# How the self-interaction correction responds to size, localization, boundaries and strain

A silicon supercell grows from 8 to 512 atoms. Does the self-interaction correction (SIC) per electron grow, stay constant or shrink? What happens if the orbitals are localized, the boundary is made periodic, the lattice is strained or the system is pulled apart? Each change is first predicted and then calculated.

## Premises

Formulas are in Hartree atomic units: an energy $1/\ell$ stands for $e^2/(4\pi\varepsilon_0\ell)$, which is 1.44 eV for $\ell$ = 1 nm. The functional is exchange in the local spin-density approximation (LSDA), with correlation left out.

An occupied spin orbital $\psi$ has a fully spin-polarized density $n=|\psi|^2$, normalized to one electron. Its self-repulsion $U$ and its LSDA exchange energy $E_x=-X$ are

$$U=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad X=C_x\int n^{4/3}\,d^3r,\qquad C_x=\frac32\left(\frac{3}{4\pi}\right)^{1/3}.$$

The Perdew–Zunger correction subtracts both terms, orbital by orbital. The correction per orbital is

$$\Delta=-(U+E_x)=X-U,$$

and the total correction is the sum over occupied spin orbitals. A negative $\Delta$ lowers the energy.

The orbitals are held fixed when the correction is applied. The first-order shift of a level is the expectation value of the correcting potential $\delta\Delta/\delta n$. Since $U$ is of degree 2 in $n$ and $X$ of degree 4/3, this shift is

$$\delta\epsilon=\tfrac43X-2U.$$

Canonical orbitals are eigenfunctions of the uncorrected Hamiltonian; in a crystal we choose them as Bloch states.

The model of silicon is a diamond lattice with eight atoms per cubic cell, four valence electrons per atom and an assumed cell edge $a$ = 0.54 nm. A cubic supercell of $N$ atoms has edge $L=a(N/8)^{1/3}$, volume $V=L^3$ and $4N$ occupied spin orbitals. Each kind of orbital is represented by an assumed density shape, so the energies below belong to the model.

## The rule behind the predictions

Dilate a density by a factor $\lambda$ at fixed shape and charge: $n(\mathbf r)\to\lambda^{-3}n(\mathbf r/\lambda)$. All distances grow by $\lambda$, so $U\to U/\lambda$. In $X$ the integrand gains $\lambda^{-4}$ and the volume element $\lambda^3$, so $X\to X/\lambda$. Therefore

$$\Delta\to\Delta/\lambda,\qquad \delta\epsilon\to\delta\epsilon/\lambda .$$

At fixed shape, both terms scale as the inverse cube root of the orbital's volume. The shape sets the sign of $\Delta$, and dilation cannot reverse it.

## Change 1: enlarge the cell

**Prediction.** A Bloch state fills the sample. Going from 8 to 512 atoms multiplies its linear size by 4, so the correction should keep its sign and fall to one quarter.

**Calculation.** Represent each Bloch state by an isolated uniform sphere with the volume of the supercell, of radius $R=(3/4\pi)^{1/3}\,L$. Its density is $1/V$ and its interior potential is $v(r)=(3R^2-r^2)/(2R^3)$. Then

$$U=\frac12\int n\,v\,d^3r=\frac{3}{5R},\qquad X=\frac{C_x}{V^{1/3}}=\frac32\left(\frac{3}{4\pi}\right)^{2/3}\frac1R .$$

The coefficients of $1/R$ are 0.600 and 0.577. Exchange cancels all but 3.8 % of the self-repulsion, leaving $\Delta R$ = −0.0227.

| Atoms | $R$ (nm) | $U$ (eV) | $\Delta$ (meV) | Total $4N\Delta$ (eV) | $\delta\epsilon$ (eV) |
|---|---|---|---|---|---|
| 8 | 0.335 | 2.58 | −97.8 | −3.13 | −1.85 |
| 64 | 0.670 | 1.29 | −48.9 | −12.5 | −0.925 |
| 216 | 1.00 | 0.860 | −32.6 | −28.2 | −0.617 |
| 512 | 1.34 | 0.645 | −24.4 | −50.1 | −0.462 |

The correction per state falls as $N^{-1/3}$. The total grows as $N^{2/3}$, so the correction per atom tends to zero.

If empty levels are left uncorrected, the band gap opens by $-\delta\epsilon$. At 512 atoms this opening is 41 % of the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). It too falls as $N^{-1/3}$, so in this model the opening is a finite-size effect.

**Beyond the uniform shape.** Suppose that $n\le n_{\max}$ everywhere, and define $R_m=(3/4\pi n_{\max})^{1/3}$. The potential at a point is greatest when the whole charge is packed around it at density $n_{\max}$, which gives $v\le 3/(2R_m)$. Hence

$$U\le\frac{3}{4R_m},\qquad X\le C_x\,n_{\max}^{1/3}.$$

A Bloch state with a bounded cell-periodic part has $n_{\max}\propto1/V$. Both bounds then fall as $V^{-1/3}$, and $\Delta$ and $\delta\epsilon$ vanish in the infinite crystal.

## Change 2: replace Bloch states by Wannier functions

Wannier functions are unitary combinations of the occupied Bloch states, each centered on one site or bond. A unitary mixing leaves the total density and the uncorrected energy unchanged. It changes the individual orbital densities, on which $\Delta$ depends.

We assume that the Wannier density has a shape independent of $N$, and take it to be a Gaussian of assumed width $\sigma$ = 0.08 nm:

$$n(r)=(2\pi\sigma^2)^{-3/2}\,e^{-r^2/2\sigma^2}.$$

**Prediction.** The length in the scaling rule is now $\sigma$, so the correction should stay finite as the cell grows. A uniform sphere with the same mean square radius has $3R^2/5=3\sigma^2$, or $R=\sqrt5\,\sigma$. It gives the estimate −0.183 eV, which is negative and larger in magnitude than every $\Delta$ in the table above.

**Calculation.** The Fourier transform of the density is $e^{-q^2\sigma^2/2}$, and $n^{4/3}$ is again a Gaussian. Thus

$$U_W=\frac1\pi\int_0^\infty e^{-q^2\sigma^2}dq=\frac{1}{2\sqrt\pi\,\sigma},\qquad X_W=\left(\frac34\right)^{3/2}\frac{C_x}{\sqrt{2\pi}\,\sigma}.$$

These are 5.08 eV and 4.34 eV, so $\Delta_W=X_W-U_W$ = −0.738 eV per orbital. The correction per atom is −2.95 eV at every $N$. Per orbital, it is 30.2 times the Bloch value at 512 atoms.

The estimate had the right sign, but the calculated magnitude is 4.0 times as large. Relative to the sphere of equal mean square radius, the Gaussian has a $U$ higher by 5.1 % and an $X$ lower by 6.6 %. Both differences add to the small remainder $U-X$.

## Change 3: make the boundary periodic

Now repeat the orbital density in every supercell and add a uniform neutralizing background. The integral for $X$ runs over one supercell, and the self-repulsion becomes

$$U=\frac{2\pi}{V}\sum_{\mathbf q\ne0}\frac{|\tilde n(\mathbf q)|^2}{q^2},\qquad \tilde n(\mathbf q)=\int_V n\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r,$$

where $\mathbf q$ runs over the reciprocal lattice of the supercell.

**Prediction.** The background removes repulsion and leaves the exchange term in place, so $\Delta$ should move upward by an amount of order $1/L$. A uniform density has $U=0$, and its correction must change sign, becoming $+C_x/L$.

**Calculation for Bloch states.** The density of a Bloch state has the period of the crystal. Its Fourier components lie on the crystal's reciprocal lattice, and for a given state they are independent of $V$. Hence $U\propto V^{-1}$, while $X\propto V^{-1/3}$. The exponents differ because adding cells at fixed lattice constant is not a dilation.

Take $n=(1+m\cos\mathbf G\cdot\mathbf r)/V$ with $\mathbf G=(2\pi/a)(1,1,1)$ and an assumed modulation depth $m$ = 0.8. The components at $\pm\mathbf G$ each equal $m/2$, so $U=\pi m^2/(VG^2)$. With $G^2=12\pi^2/a^2$,

$$\Delta_B^{\rm per}=\frac{C_x f(m)}{L}-\frac{m^2a^2}{12\pi L^3},\qquad f(m)=\frac1{2\pi}\int_0^{2\pi}(1+m\cos t)^{4/3}dt .$$

Here $f$ = 1.075, compared with 1 for the uniform density.

**Calculation for Wannier functions.** For the repeated Gaussian, Ewald's identity turns the reciprocal sum into

$$U=\frac{1}{2\sqrt\pi\,\sigma}-\frac{\alpha_M}{2L}+\frac{2\pi\sigma^2}{L^3}-\frac12\sum_{\mathbf T\ne0}\frac{\operatorname{erfc}(T/2\sigma)}{T}.$$

The vectors $\mathbf T$ are the supercell translations. The Madelung constant $\alpha_M$ = 2.837 is defined so that a simple cubic lattice of unit point charges in the background has energy $-\alpha_M/(2L)$ per charge. Dropping the overlap between images, both in the last sum and in $X$, gives

$$\Delta_W^{\rm per}=\Delta_W+\frac{\alpha_M}{2L}-\frac{2\pi\sigma^2}{L^3}.$$

In the smallest cell, a direct evaluation with the overlap included differs from this by 1.9 meV.

| Atoms | Bloch, uniform (eV) | Bloch, modulated (eV) | Wannier (eV) |
|---|---|---|---|
| 8 | 2.48 | 2.62 | 2.68 |
| 64 | 1.24 | 1.33 | 1.11 |
| 216 | 0.827 | 0.888 | 0.510 |
| 512 | 0.620 | 0.666 | 0.202 |
| $N\to\infty$ | 0 | 0 | −0.738 |

All finite-cell entries are positive. For the uniform density, the sign of the Bloch correction thus depends on the boundary condition, while its limit is zero under both conditions.

The Wannier correction is positive in these cells because the Madelung term outweighs $\Delta_W$. It first turns negative at $L=6a$, a cell of 1728 atoms. Subtracting the two $L$-dependent terms recovers $\Delta_W$ from the smaller cells.

Only the periodic Wannier curve crosses zero, between 1000 and 1728 atoms, when the correction per orbital is plotted against a continuous $N$ at fixed $a$ = 0.54 nm and $\sigma$ = 0.08 nm. It then slowly approaches the isolated value $\Delta_W$ = −0.738 eV, while the two curves for the uniform Bloch density approach zero from opposite sides. The boundary condition thus sets the sign in a small cell, but the kind of orbital sets the limit.

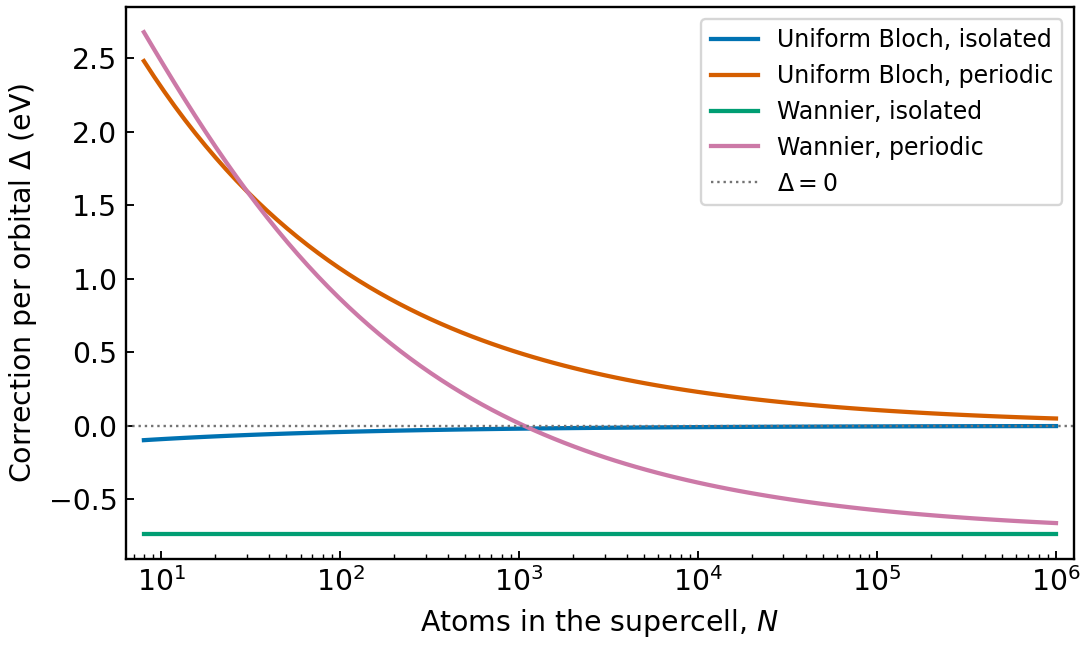

## Change 4: compress or heat the lattice

Return to isolated orbital densities, and assume that they dilate with the lattice. A uniform linear strain $\eta$ then gives $\lambda=1+\eta$.

**Prediction.** Compression shrinks the orbitals and makes a negative correction more negative. Expansion weakens it. To first order, the fractional change is $-\eta$ for both kinds of orbital.

**Calculation.** The scaling rule gives

$$\Delta(\eta)-\Delta(0)=-\frac{\eta}{1+\eta}\,\Delta(0).$$

For a cubic crystal under hydrostatic pressure $P$, linear elasticity gives $\eta=-P/(C_{11}+2C_{12})$. The compiled values for silicon are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018).

For heating, we include the lattice expansion alone, $\eta=\alpha_L\,\delta T$. The compiled coefficient is $\alpha_L$ = 2.6 ppm/K at 293 K (Kaye and Laby), taken as constant over the interval.

| Change | $\eta$ (%) | Change of Wannier $\Delta$ (meV) | Change of Bloch $\Delta$, 512 atoms (meV) |
|---|---|---|---|
| Pressure of 1 GPa | −0.341 | −2.52 | −0.0836 |
| Heating by 100 K | 0.026 | 0.19 | 0.0064 |

The response is proportional to $\Delta$ itself. It stays finite for Wannier functions and vanishes for Bloch states as the cell grows.

## Change 5: pull the system apart

A method is size-consistent if the energy of noninteracting fragments equals the sum of their separate energies. To test this, place $M$ identical fragments evenly on a ring and let their separation go to infinity. Each holds one electron, all of the same spin, in an orbital $\phi_j$ with the Gaussian density used above.

The canonical orbitals adapted to the ring symmetry are

$$\psi_k=\frac1{\sqrt M}\sum_{j=0}^{M-1}e^{2\pi ijk/M}\phi_j,\qquad k=0,\dots,M-1.$$

This transformation is unitary, so the sets $\psi_k$ and $\phi_j$ describe the same many-electron state. Each $\psi_k$ places a charge $1/M$ on every fragment.

**Prediction.** Dividing the charge reduces $U$, which is of degree 2, faster than $X$, which is of degree 4/3. The correction per canonical orbital should turn positive and then decay to zero.

**Calculation.** Each fragment contributes $U_W/M^2$ and $X_W/M^{4/3}$, and the repulsion between fragments vanishes. Summing over fragments gives

$$\Delta_M=\frac{X_W}{M^{1/3}}-\frac{U_W}{M}.$$

This is positive for $M>(U_W/X_W)^{3/2}$, a threshold of 1.27. Two fragments already reverse the sign.

| $M$ | $\Delta_M$ (eV) | Canonical total $M\Delta_M$ (eV) | Localized total $M\Delta_W$ (eV) |
|---|---|---|---|
| 1 | −0.738 | −0.738 | −0.738 |
| 2 | 0.906 | 1.81 | −1.48 |
| 8 | 1.54 | 12.3 | −5.90 |
| 64 | 1.01 | 64.4 | −47.2 |

The localized total is the sum of the fragment corrections. The canonical total exceeds it by

$$M\Delta_M-M\Delta_W=(M-1)\,U_W-(M-M^{2/3})\,X_W .$$

For $M>1$ this is positive, because $U_W>X_W$ and $M-1>M-M^{2/3}$. For two fragments the excess is 3.29 eV, although they do not interact. Canonical-orbital SIC is therefore not size-consistent.

## The answer

For fixed orbitals and LSDA exchange, the correction per Bloch state vanishes in the infinite crystal, with isolated or periodic boundaries. A Wannier function of fixed shape keeps a finite correction, −0.738 eV in this model, which scales inversely with its width. Evaluated with such localized orbitals, the total correction is proportional to the number of atoms in a large crystal and additive over separated fragments. Evaluated with canonical orbitals, it has neither property.